\paragraph{1. At ``a free particle''.}
The particle is nonrelativistic, has mass $m$, moves in unbounded three-dimensional space and evolves with $H=\mathbf P^2/2m$ between observations. The normalised Gaussian is written
\begin{equation}\label{eq:g}
g_\sigma(\mathbf r)=(2\pi\sigma^2)^{-3/2}\exp\left(-\frac{|\mathbf r|^2}{2\sigma^2}\right),
\end{equation}
and every width or resolution below is a standard deviation along one Cartesian axis, as $\sigma$ is here. The Abbott--Wise result concerns a path of duration $T$ recorded with resolution $\delta$ at mean momentum $\mathbf p$, with $p=|\mathbf p|$. We shall show that its mean length is proportional to $\hbar T/m\delta$ for $\delta\ll\hbar/p$, which means dimension 2, and tends to $pT/m$ for $\delta\gg\hbar/p$, which means dimension 1. The premises about the observations are laid down in comments 3 and 9.

\paragraph{2. At ``the sum over paths''.}
In a time $t>0$ a plane wave of wave vector $\mathbf k$ acquires the factor $\exp(-i\hbar k^2t/2m)$. The Fourier transform of this factor, taken with $t\to t-i0$, is the propagator
\begin{equation}\label{eq:K}
K(\mathbf r;t)=\left(\frac{m}{2\pi i\hbar t}\right)^{3/2}\exp\left(\frac{im|\mathbf r|^2}{2\hbar t}\right),
\qquad i^{1/2}=e^{i\pi/4}.
\end{equation}
The factors of successive time intervals multiply, so by the convolution theorem, for any number $M$ of slices,
\begin{equation}\label{eq:slices}
K(\mathbf y_M-\mathbf y_0;t)=\int\prod_{l=1}^{M-1}d^3y_l\,\prod_{l=1}^{M}K(\mathbf y_l-\mathbf y_{l-1};t/M).
\end{equation}
This is the time-sliced real-time path integral. Since $|K|$ does not depend on $\mathbf r$, all polygons $\mathbf y_0,\dots,\mathbf y_M$ enter it with the same modulus, and these moduli cannot be normalised to a probability. A mean length needs a probability. We therefore use Eq.~\eqref{eq:slices} to carry the state from one observation to the next, and we measure the length on the polygon formed by the readings.

\paragraph{3. At ``measured with resolution $\delta$''.}
Two premises define an observation. First, the reading $\mathbf x$ is the position of the particle plus an independent Gaussian error of width $\delta$. Second, after the reading the particle is prepared anew in the packet
\begin{equation}\label{eq:packet}
\varphi_{\mathbf x}(\mathbf y)=(2\pi\delta^2)^{-3/4}
\exp\left(-\frac{|\mathbf y-\mathbf x|^2}{4\delta^2}+\frac{i\,\mathbf p\cdot(\mathbf y-\mathbf x)}{\hbar}\right),
\end{equation}
which is centred on the reading, has width $\delta$ and carries the same $\mathbf p$ each time. On a density matrix $\rho$ the two premises act as
\begin{equation}\label{eq:instrument}
\mathcal I_{\mathbf x}(\rho)=|\varphi_{\mathbf x}\rangle\langle\varphi_{\mathbf x}|
\int d^3y\,g_\delta(\mathbf x-\mathbf y)\,\langle\mathbf y|\rho|\mathbf y\rangle ,
\end{equation}
and the trace of this operator is the probability density of the reading. The map has the Kraus operators $g_\delta(\mathbf x-\mathbf y)^{1/2}|\varphi_{\mathbf x}\rangle\langle\mathbf y|$, so it is completely positive. Its trace integrates over $\mathbf x$ to $\mathrm{tr}\,\rho$, because $g_\delta$ is normalised. It is thus an admissible quantum measurement.

The phase in Eq.~\eqref{eq:packet} gives the packet the mean momentum $\mathbf p$. The envelope gives it the momentum variance $\hbar^2\int d^3y\,(\partial_1|\varphi_{\mathbf x}|)^2=\hbar^2/4\delta^2$ along the first axis, and the same along the other two. Its mean energy is therefore
\begin{equation}\label{eq:energy}
\langle H\rangle=\frac{p^2}{2m}+E_{\rm loc},\qquad E_{\rm loc}=\frac{3\hbar^2}{8m\delta^2}.
\end{equation}

\paragraph{4. At ``the mean momentum is $\mathbf p$''.}
The second premise does not follow from the first. The operators $M_{\mathbf x}=g_\delta(\mathbf x-\mathbf Y)^{1/2}$, with $\mathbf Y$ the position operator, give the same probabilities for a reading but leave the unnormalised state $M_{\mathbf x}\rho M_{\mathbf x}$. Summed over the readings, they multiply $\langle\mathbf y|\rho|\mathbf y'\rangle$ by
\begin{equation}\label{eq:kick}
\int d^3x\,\bigl[g_\delta(\mathbf x-\mathbf y)\,g_\delta(\mathbf x-\mathbf y')\bigr]^{1/2}
=\exp\left(-\frac{|\mathbf y-\mathbf y'|^2}{8\delta^2}\right),
\end{equation}
as completing the square in $\mathbf x$ shows. Momentum is the Fourier variable of $\mathbf y-\mathbf y'$, so this factor convolves the momentum distribution with a Gaussian of variance $\hbar^2/4\delta^2$ per axis. Free motion conserves the momentum distribution. After $j$ such readings the initial packet would have the momentum variance $(j+1)\hbar^2/4\delta^2$. The new preparation in Eq.~\eqref{eq:instrument} removes this accumulation and lets every step start with the same momentum distribution.

\paragraph{5. At ``length'' and ``dimension''.}
Readings $\mathbf x_0,\dots,\mathbf x_N$ are taken at the times $j\Delta t$, with $j=0,\dots,N$ and $T=N\Delta t$. The steps, the length of one record and the mean length are
\begin{equation}\label{eq:length}
\boldsymbol\xi_j=\mathbf x_j-\mathbf x_{j-1},\qquad
\mathcal L=\sum_{j=1}^N|\boldsymbol\xi_j|,\qquad L=\langle\mathcal L\rangle ,
\end{equation}
where the brackets average over records. A curve that is covered by a number of steps proportional to $\delta^{-D}$, each of a length proportional to $\delta$, has a length proportional to $\delta^{1-D}$. We accordingly define the dimension at resolution $\delta$ by
\begin{equation}\label{eq:Ddef}
D(\delta)=1-\frac{d\ln L}{d\ln\delta},
\end{equation}
at fixed $T$ and $\mathbf p$, and with $\Delta t$ following the rule of comment 9. The resolution enters the measurement \eqref{eq:instrument}, so each $\delta$ is a separate experiment, and $D$ is an exponent of this family of experiments.

\paragraph{6. At ``the packet spreads''.}
The propagator and the packet both factorise over the axes. Take one axis, put the last reading at the origin, and let $v$ be the component of $\mathbf p/m$ along that axis. Introduce the dimensionless time step
\begin{equation}\label{eq:tau}
\tau=\frac{\hbar\,\Delta t}{2m\delta^2},
\end{equation}
so that $m/2\hbar\Delta t=1/4\delta^2\tau$. Integrating the one-dimensional factor of Eq.~\eqref{eq:K} against that of Eq.~\eqref{eq:packet} gives the wave function just before the next reading,
\begin{equation}\label{eq:psi}
\psi(y)=\frac{e^{iy^2/4\delta^2\tau}}{(4\pi i\delta^2\tau)^{1/2}(2\pi\delta^2)^{1/4}}
\int_{-\infty}^{\infty}dy'\,e^{-Ay'^2+By'},
\end{equation}
with
\begin{equation}
A=\frac{1-i/\tau}{4\delta^2},\qquad B=-\frac{i\,(y-v\Delta t)}{2\delta^2\tau}.
\end{equation}
Because $\mathrm{Re}\,A>0$, the integral converges absolutely and equals $(\pi/A)^{1/2}e^{(B/2)^2/A}$. The squared modulus requires
\begin{equation}
|A|=\frac{\sqrt{1+\tau^2}}{4\delta^2\tau},\qquad
2\,\mathrm{Re}\,\frac{(B/2)^2}{A}=-\frac{(y-v\Delta t)^2}{2\delta^2(1+\tau^2)} .
\end{equation}
The factors $4\pi\delta^2\tau$ cancel between the prefactor and $\pi/|A|$, leaving
\begin{equation}\label{eq:spread}
|\psi(y)|^2=\frac{1}{\sqrt{2\pi\delta^2(1+\tau^2)}}
\exp\left(-\frac{(y-v\Delta t)^2}{2\delta^2(1+\tau^2)}\right).
\end{equation}
The centre has moved by $v\Delta t$, and the variance has grown from $\delta^2$ to $\delta^2(1+\tau^2)$.

\paragraph{7. At ``$N$ times the length of one step''.}
By Eq.~\eqref{eq:instrument}, the density of the next reading is the product of three densities \eqref{eq:spread}, convolved with $g_\delta$. Variances add when Gaussians are convolved, so a step has the density $g_s(\boldsymbol\xi-\mathbf a)$, with
\begin{equation}\label{eq:step}
\mathbf a=\frac{\mathbf p\,\Delta t}{m},\qquad s^2=\delta^2(2+\tau^2).
\end{equation}
Of this variance, one $\delta^2$ is the prepared width, one $\delta^2$ is the reading error, and $\delta^2\tau^2$ is the quantum spreading. The state after a reading depends on the earlier history through that reading alone, and the density of the step does not depend on where the step starts. The joint density of the $N$ steps is therefore a product of $N$ equal factors: the steps are independent and identically distributed. It follows that
\begin{equation}\label{eq:Nl}
L=\frac{T}{\Delta t}\,\ell,\qquad \ell=\int d^3\xi\,|\boldsymbol\xi|\,g_s(\boldsymbol\xi-\mathbf a).
\end{equation}

\paragraph{8. At ``the mean step''.}
Let $a=|\mathbf a|>0$ and $r=|\boldsymbol\xi|$, and let $\mu$ be the cosine of the angle between $\boldsymbol\xi$ and $\mathbf a$. Then $|\boldsymbol\xi-\mathbf a|^2=r^2+a^2-2ra\mu$, and the integral over directions gives the density of $r$,
\begin{equation}\label{eq:radial}
\begin{aligned}
P(r)&=\frac{2\pi r^2}{(2\pi s^2)^{3/2}}\int_{-1}^{1}d\mu\,e^{-(r^2+a^2-2ra\mu)/2s^2}\\
&=\frac{r}{\sqrt{2\pi}\,as}\left[e^{-(r-a)^2/2s^2}-e^{-(r+a)^2/2s^2}\right].
\end{aligned}
\end{equation}
Put $u=a/s$, the ratio of drift to scatter in one step. In $\ell=\int_0^\infty rP(r)\,dr$ substitute $r=s(w+u)$ in the first term and $r=-s(w+u)$ in the second. The two terms then cover $w>-u$ and $w<-u$ with opposite signs:
\begin{equation}
\ell=\frac{s}{\sqrt{2\pi}\,u}\int_{-\infty}^{\infty}dw\,\mathrm{sgn}(w+u)\,(w+u)^2e^{-w^2/2}.
\end{equation}
Split $(w+u)^2$ into its even part $w^2+u^2$ and its odd part $2uw$. For the even part the two tails $|w|>u$ cancel. For the odd part the middle interval cancels and the tails add. With $\mathrm{erf}(z)=(2/\sqrt\pi)\int_0^ze^{-t^2}dt$, and one integration by parts for the term in $w^2$,
\begin{equation}
\begin{aligned}
\int_{-u}^{u}(w^2+u^2)e^{-w^2/2}dw&=\sqrt{2\pi}\,(1+u^2)\,\mathrm{erf}\frac{u}{\sqrt2}-2ue^{-u^2/2},\\
4u\int_u^\infty we^{-w^2/2}dw&=4ue^{-u^2/2}.
\end{aligned}
\end{equation}
Adding the two lines gives
\begin{equation}\label{eq:F}
\ell=sF(u),\qquad
F(u)=\left(u+\frac1u\right)\mathrm{erf}\frac{u}{\sqrt2}+\sqrt{\frac2\pi}\,e^{-u^2/2}.
\end{equation}
The case $p=0$ follows by continuity, with $F(0)=\sqrt{8/\pi}$.

\paragraph{9. At ``refine the resolution''.}
The length depends on both $\delta$ and $\Delta t$, so Eq.~\eqref{eq:Ddef} needs a rule that connects them. We make two demands. The step of a particle with $p=0$ is to be of the order of $\delta$, as the counting in comment 5 supposes. Since that step is $\ell=\sqrt{8/\pi}\,\delta\sqrt{2+\tau^2}$, this bounds $\tau$ from above. The quantum spreading is to keep a nonvanishing share $\tau^2/(2+\tau^2)$ of the variance, which bounds $\tau$ from below. We meet both demands with the premise that $\tau$ is held fixed:
\begin{equation}\label{eq:rule}
\Delta t=\frac{2m\tau}{\hbar}\,\delta^2,\qquad N=\frac{\hbar T}{2m\tau\delta^2}.
\end{equation}
Equations \eqref{eq:step} and \eqref{eq:rule} give
\begin{equation}\label{eq:kappa}
\frac{s}{\Delta t}=\frac{\kappa\hbar}{m\delta},\qquad
u=\frac{p\delta}{\kappa\hbar},\qquad
\kappa=\frac12\sqrt{1+\frac{2}{\tau^2}} .
\end{equation}
Inserting these and Eq.~\eqref{eq:F} into Eq.~\eqref{eq:Nl} yields the mean length at any resolution,
\begin{equation}\label{eq:L}
L=\frac{\kappa\hbar T}{m\delta}\,F(u)=\frac{pT}{m}\,\frac{F(u)}{u},
\end{equation}
the second form being for $p>0$. Its range of validity is that of the premises: free nonrelativistic motion, the measurement \eqref{eq:instrument}, and a whole number $N\ge1$ of steps. Whole numbers $N$ select a discrete set of resolutions. The derivative in Eq.~\eqref{eq:Ddef} is understood as that of the smooth function \eqref{eq:L}, which passes through them.

\paragraph{10. At ``the two limits''.}
For small $u$, insert $\mathrm{erf}(u/\sqrt2)=\sqrt{2/\pi}\,(u-u^3/6+\dots)$ into Eq.~\eqref{eq:F}. Apart from the common factor $\sqrt{2/\pi}$, the first term is $1+5u^2/6+\dots$ and the second is $1-u^2/2+\dots$. Hence
\begin{equation}\label{eq:fine}
L=\sqrt{\frac8\pi}\,\frac{\kappa\hbar T}{m\delta}\left[1+\frac{u^2}{6}+O(u^4)\right],
\qquad \delta\ll\frac{\kappa\hbar}{p}.
\end{equation}
The leading term does not contain $p$ and is proportional to $\delta^{-1}$, so $D=2$. Equivalently, as $\delta\to0$ the product $L\delta^{d-1}$ diverges for $d<2$, vanishes for $d>2$, and has the finite nonzero limit $\sqrt{8/\pi}\,\kappa\hbar T/m$ for $d=2$.

For large $u$, the bound $0<1-\mathrm{erf}(u/\sqrt2)<\sqrt{2/\pi}\,e^{-u^2/2}/u$ gives
\begin{equation}\label{eq:coarse}
L=\frac{pT}{m}\left[1+\frac{1}{u^2}+O\!\left(\frac{e^{-u^2/2}}{u}\right)\right],
\qquad \delta\gg\frac{\kappa\hbar}{p}.
\end{equation}
The leading term is the classical distance travelled. It contains neither $\hbar$ nor $\delta$, so $D=1$. For $\tau$ of order one, $\kappa$ is of order one, and the two ranges are $\delta\ll\hbar/p$ and $\delta\gg\hbar/p$. The second range has to be compatible with $N\ge1$, which by Eqs.~\eqref{eq:rule} and \eqref{eq:kappa} reads $u^2\le p^2T/(2m\tau\kappa^2\hbar)$. Reaching it therefore requires a duration with $p^2T/2m\gg\tau\kappa^2\hbar$.

\paragraph{11. At ``crosses over''.}
Differentiating Eq.~\eqref{eq:F} gives
\begin{equation}\label{eq:Fprime}
F'=\left(1-\frac1{u^2}\right)\mathrm{erf}\frac{u}{\sqrt2}+\sqrt{\frac2\pi}\,\frac{e^{-u^2/2}}{u},
\qquad
F-uF'=\frac2u\,\mathrm{erf}\frac{u}{\sqrt2}.
\end{equation}
At fixed $\tau$, $u$ is proportional to $\delta$ and $L$ to $F/u$. Equation \eqref{eq:Ddef} thus becomes $D=2-uF'/F=1+(F-uF')/F$, that is,
\begin{equation}\label{eq:D}
D=1+\frac{2}{1+u^2+\eta(u)},\qquad
\eta(u)=\sqrt{\frac2\pi}\,\frac{u\,e^{-u^2/2}}{\mathrm{erf}(u/\sqrt2)} .
\end{equation}
To see that the crossover is monotonic, rescale the integration variable of the error function to obtain
\begin{equation}
\frac1\eta=\int_0^1dz\,e^{u^2(1-z^2)/2}.
\end{equation}
The integrand is at least 1, so $0<\eta\le1$, with $\eta(0)=1$. Differentiation with respect to $u^2$ multiplies the integrand by $(1-z^2)/2$, which lies between 0 and $1/2$. Therefore $d\eta/d(u^2)\ge-\eta/2\ge-1/2$, and $u^2+\eta$ increases strictly from 1 to infinity. The dimension falls strictly from 2 to 1 as the resolution is coarsened, starting as $2-u^2/3$ and ending as $1+2/u^2$.

We define the crossover resolution $\delta_*$ by $D=3/2$. This is the equation $u^2+\eta(u)=3$, which by the monotonicity has a single positive root $u_*$. Numerically $u_*$ is 1.62, and
\begin{equation}\label{eq:cross}
\delta_*=u_*\kappa\,\frac{\hbar}{p}.
\end{equation}

\paragraph{12. At ``independently of the time step''.}
Equation \eqref{eq:L} holds for each pair $\delta,\Delta t$, so it also covers rules in which $\tau$ varies with $\delta$. The time step enters it through $\kappa$, and by Eq.~\eqref{eq:Fprime}
\begin{equation}
\left.\frac{\partial L}{\partial\kappa}\right|_{\delta}=\frac{\hbar T}{m\delta}\,(F-uF')>0 .
\end{equation}
Consider any rule that keeps $\tau\ge\tau_0$ for some fixed $\tau_0>0$. Then $1/2<\kappa\le\kappa(\tau_0)$, and $L$ lies between the values of Eq.~\eqref{eq:L} at these two constants. Both bounds are proportional to $1/\delta$ at fine resolution, and both tend to $pT/m$ at coarse resolution. The two limiting powers of $\delta$ are thus shared by all such rules, while the prefactor in Eq.~\eqref{eq:fine} depends on the rule.

The lower bound on $\tau$ cannot be dropped. If $\tau\to0$, then $s\to\sqrt2\,\delta$ and $u\to0$, so that $L$ approaches $4\delta T/(\sqrt\pi\,\Delta t)$. This expression contains no $\hbar$: it adds up preparation widths and reading errors. A rule $\Delta t\propto\delta^\gamma$ with $\gamma>2$ would give $L\propto\delta^{1-\gamma}$ as $\delta\to0$, and Eq.~\eqref{eq:Ddef} would return the exponent $\gamma$ of the rule itself.

\paragraph{13. At ``a typical path''.}
The result for the mean carries over to a single record. The Gaussian step has $\langle|\boldsymbol\xi|^2\rangle=a^2+3s^2$. The mean of a modulus is at least the modulus of the mean, so $\ell\ge a$, and the variance of $|\boldsymbol\xi|$ is at most $3s^2$. Also $uF'/F=2-D\ge0$, so $F$ does not decrease and $\ell^2\ge8s^2/\pi$. The variances of independent steps add, which gives
\begin{equation}
\frac{\mathrm{Var}\,\mathcal L}{L^2}=\frac{a^2+3s^2-\ell^2}{N\ell^2}\le\frac{3\pi}{8N}.
\end{equation}
Under the rule \eqref{eq:rule}, $N$ grows as $\delta^{-2}$. By Chebyshev's inequality $\mathcal L/L$ then tends to 1 in probability as $\delta\to0$, and the length of one record obeys the leading term of Eq.~\eqref{eq:fine} in that sense.

\paragraph{14. At ``the squared step is of order $\Delta t$''.}
Eliminating $\delta$ in favour of $\Delta t$ in Eq.~\eqref{eq:step} gives
\begin{equation}
\langle|\boldsymbol\xi|^2\rangle=\frac{p^2\Delta t^2}{m^2}+\frac{3(2+\tau^2)}{2\tau}\,\frac{\hbar\,\Delta t}{m}.
\end{equation}
At fixed $\tau$ the second term dominates as $\Delta t\to0$, so the mean square of the difference quotient $\boldsymbol\xi/\Delta t$ diverges as $1/\Delta t$. The exponents in Eq.~\eqref{eq:slices} add up to $i/\hbar$ times the action of a polygon. On the recorded polygon this action is $S=\sum_jm|\boldsymbol\xi_j|^2/2\Delta t$, with the mean
\begin{equation}
\langle S\rangle=\frac{p^2T}{2m}+\frac{3(2+\tau^2)}{4\tau}\,N\hbar .
\end{equation}
Beyond its share of the classical action, each slice contributes a fixed multiple of $\hbar$, however short the slice is. This and $D=2$ express the same scaling, $s^2\propto\hbar\Delta t/m$.

\paragraph{15. At ``an electron on the Fermi surface''.}
For a conduction electron in a copper line we take a free-electron model, with $m$ the free-electron mass and an assumed electron density $n$ of 80 nm$^{-3}$. The model follows one electron as a free particle, without lattice potential, boundaries, scattering or exclusion by the other electrons. The Fermi sea serves to fix $p=\hbar k_F$. Apart from the work function, the numbers below belong to this model and are not measured properties of copper.

Two spin states per wave vector give $n=2\,(4\pi k_F^3/3)/(2\pi)^3$, so $k_F=(3\pi^2n)^{1/3}$. The length $\hbar/p=1/k_F$ is then 0.0750 nm, the speed $v_F=p/m$ is 1.54 nm/fs, and the Fermi energy $E_F=p^2/2m$ is 6.77 eV. Choose a duration $T$ of 40 fs, for which the classical length $v_FT$ is 61.7 nm. Choose also $\tau=1/2$, so that $\Delta t=m\delta^2/\hbar$ and $\kappa=3/2$. With $N=2^{2j}$ steps the resolution is $\delta=2^{-j}\sqrt{\hbar T/m}$, which halves from one row to the next. Equations \eqref{eq:kappa}, \eqref{eq:L} and \eqref{eq:D} give:

\begin{center}
\begin{tabular}{ccccc}
\hline
$j$ & $\delta$ (nm) & $u$ & $L$ (nm) & $D$\\
\hline
1 & 1.08 & 9.56 & 62.4 & 1.02\\
2 & 0.538 & 4.78 & 64.4 & 1.08\\
3 & 0.269 & 2.39 & 72.5 & 1.29\\
4 & 0.134 & 1.20 & 101 & 1.66\\
5 & 0.0672 & 0.598 & 174 & 1.89\\
6 & 0.0336 & 0.299 & 335 & 1.97\\
7 & 0.0168 & 0.149 & 662 & 1.99\\
\hline
\end{tabular}
\end{center}

The first halving of $\delta$ multiplies the length by 1.03, close to the factor 1 of dimension 1. The last halving multiplies it by 1.98, close to the factor 2 of dimension 2. In the last row the leading term of Eq.~\eqref{eq:fine} gives 659 nm, within one percent of the full value. By Eq.~\eqref{eq:cross} the crossover lies at a resolution of 0.182 nm, where the time step is 0.285 fs.

How does the mean length pass from one limit to the other as the resolution is refined? The figure shows Eq.~\eqref{eq:L} and the rows of the table for $p=\hbar k_F$, $T=40$ fs and $\tau=1/2$, on logarithmic axes, where the slope is $1-D$. The length stays close to the classical 61.7 nm at coarse resolution, bends upward around $\delta_*$, and joins the leading term of Eq.~\eqref{eq:fine}, the line of slope $-1$, while remaining above both limits throughout.

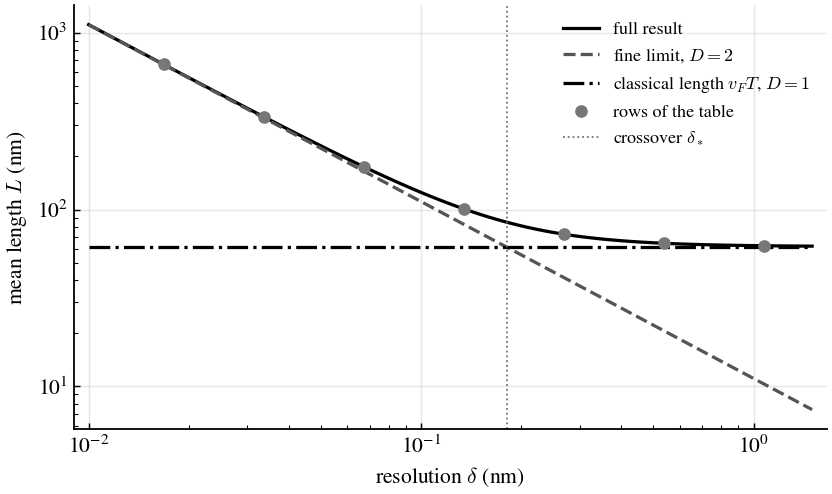

Equation \eqref{eq:energy} gives the energy that accompanies each resolution. For $\kappa=3/2$ it reads $E_{\rm loc}=E_F/3u^2$, which is 0.865 eV at the crossover and 101 eV in the last row. Place the vacuum level of the model at $E_F+W$, with $W$ the work function of Cu(100), 4.73 eV (compiled value, Patra 2017). The mean energy of the packet reaches that level at $\delta=\sqrt{3\hbar^2/8mW}$, which is 0.0777 nm, and there $D$ is 1.86. Both $D$ and $E_{\rm loc}$ increase as $\delta$ decreases. In this model and for $\tau=1/2$, a record with a dimension above 1.86 is therefore made with packets whose mean energy lies above the vacuum level.